# Burial limit for a sputtered ZnO film

## Problem

I model a ZnO film sputtered at a steady growth speed $v$ = 0.1 nm/s onto a surface held at $T_0$ = 300 K. Every site arrives disordered and orders irreversibly through one thermally activated hop of rate

$$\Gamma(T)=\nu\,e^{-E/kT},$$

where $k$ is Boltzmann's constant and $T$ the surface temperature. I assume a barrier $E$ = 0.6 eV and an attempt frequency $\nu$ = 10¹³ s⁻¹, both independent of temperature and growth speed. A site can hop until a further layer of thickness $a$ covers it, and is frozen afterwards. I assume $a=c/2$, with the compiled room-temperature lattice constant $c$ = 5.207 Å of wurtzite ZnO (arXiv:1206.3780). All results belong to this model.

1. Below what temperature $T_a$ is disorder frozen in?
2. At what temperatures is the frozen disordered fraction 0.9 and 0.1?
3. What growth speed, or what barrier, would move $T_a$ to $T_0$?

## Solution

**Frozen fraction.** A site stays exposed for the time $\tau=a/v$. Let $p(t)$ be the probability that it has not hopped a time $t$ after arrival. It hops during $dt$ with probability $\Gamma\,dt$, so

$$\frac{dp}{dt}=-\Gamma p,\qquad p(0)=1,\qquad p(t)=e^{-\Gamma t}.$$

The mean waiting time for a hop on an exposed site is $\int_0^\infty t\,\Gamma e^{-\Gamma t}\,dt=1/\Gamma$. The fraction buried in the disordered state is

$$f=p(\tau)=\exp\!\left(-\Lambda e^{-E/kT}\right),\qquad \Lambda=\frac{\nu a}{v},$$

where the pure number $\Lambda$ counts the attempts made before burial.

**1. Burial limit.** I define $T_a$ as the temperature at which the mean waiting time equals the exposure time, $\Gamma\tau=1$. Taking the logarithm of $\Lambda e^{-E/kT_a}=1$ gives

$$\boxed{T_a=\frac{E}{k\ln(\nu a/v)}}$$

for $\Lambda>1$. Since $f$ falls monotonically with rising temperature, more than the fraction $1/e$ of the sites is frozen in disorder below $T_a$. For $\Lambda\le 1$ this is so at every finite temperature.

With $a$ = 0.260 nm I get $\tau$ = 2.60 s, $\Lambda$ = 2.60 × 10¹³ and $\ln\Lambda$ = 30.89. Then

$$T_a=\frac{600\ \mathrm{meV}}{(0.08617\ \mathrm{meV/K})\times 30.89}=225\ \mathrm{K}.$$

**2. Width of the crossover.** Taking the logarithm of the expression for $f$ twice, I find the temperature that leaves a chosen fraction disordered:

$$T_f=\frac{E}{k\left[\ln\Lambda-\ln\ln(1/f)\right]},\qquad e^{-\Lambda}<f<1.$$

The fraction is 0.9 at 210.1 K and 0.1 at 231.7 K. The change from disorder to order is thus a continuous crossover, 22 K wide between these two fractions.

**3. Freezing disorder at $T_0$.** Here $kT_0$ = 25.85 meV, so $\Gamma$ = 833 s⁻¹ and $\Gamma\tau=-\ln f$ = 2170. The model film therefore grows ordered at $T_0$.

Setting $\Gamma\tau=1$ at $T_0$ with the barrier fixed, I need the speed

$$v^*=a\nu\,e^{-E/kT_0}=217\ \mathrm{nm/s},$$

which is 2170 times the given speed. With the speed fixed instead, I need the barrier

$$E^*=kT_0\ln\Lambda=0.799\ \mathrm{eV},$$

an increase of 33 %. The contrast follows from the logarithmic derivatives of the boxed formula:

$$\frac{\partial\ln T_a}{\partial\ln E}=1,\qquad \frac{\partial\ln T_a}{\partial\ln v}=\frac{1}{\ln\Lambda}=0.0324.$$

A tenfold growth speed raises $T_a$ to 244 K, still below $T_0$, whereas any barrier above $E^*$ lifts $T_a$ above $T_0$ at the given speed.

How far does a change of speed or barrier move the crossover from disorder to order? I plot $f$ against $T$ for $v$ = 0.1 nm/s and $E$ = 0.6 eV, and then with one of the two changed at a time, keeping $\nu$ and $a$ fixed. A tenfold speed shifts the crossing of $f=1/e$ by only 18 K, and bringing it to $T_0$ takes either the speed $v^*$ = 217 nm/s or the barrier $E^*$ = 0.799 eV.

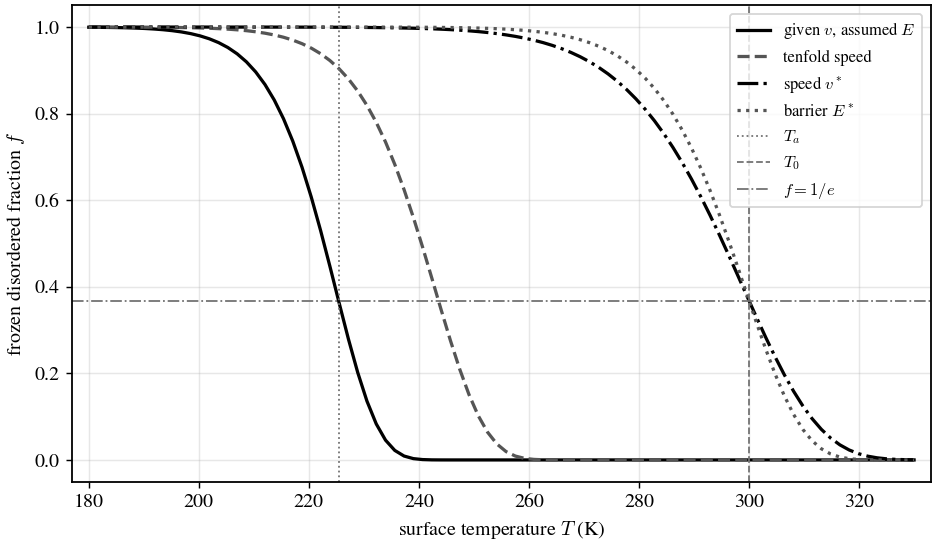

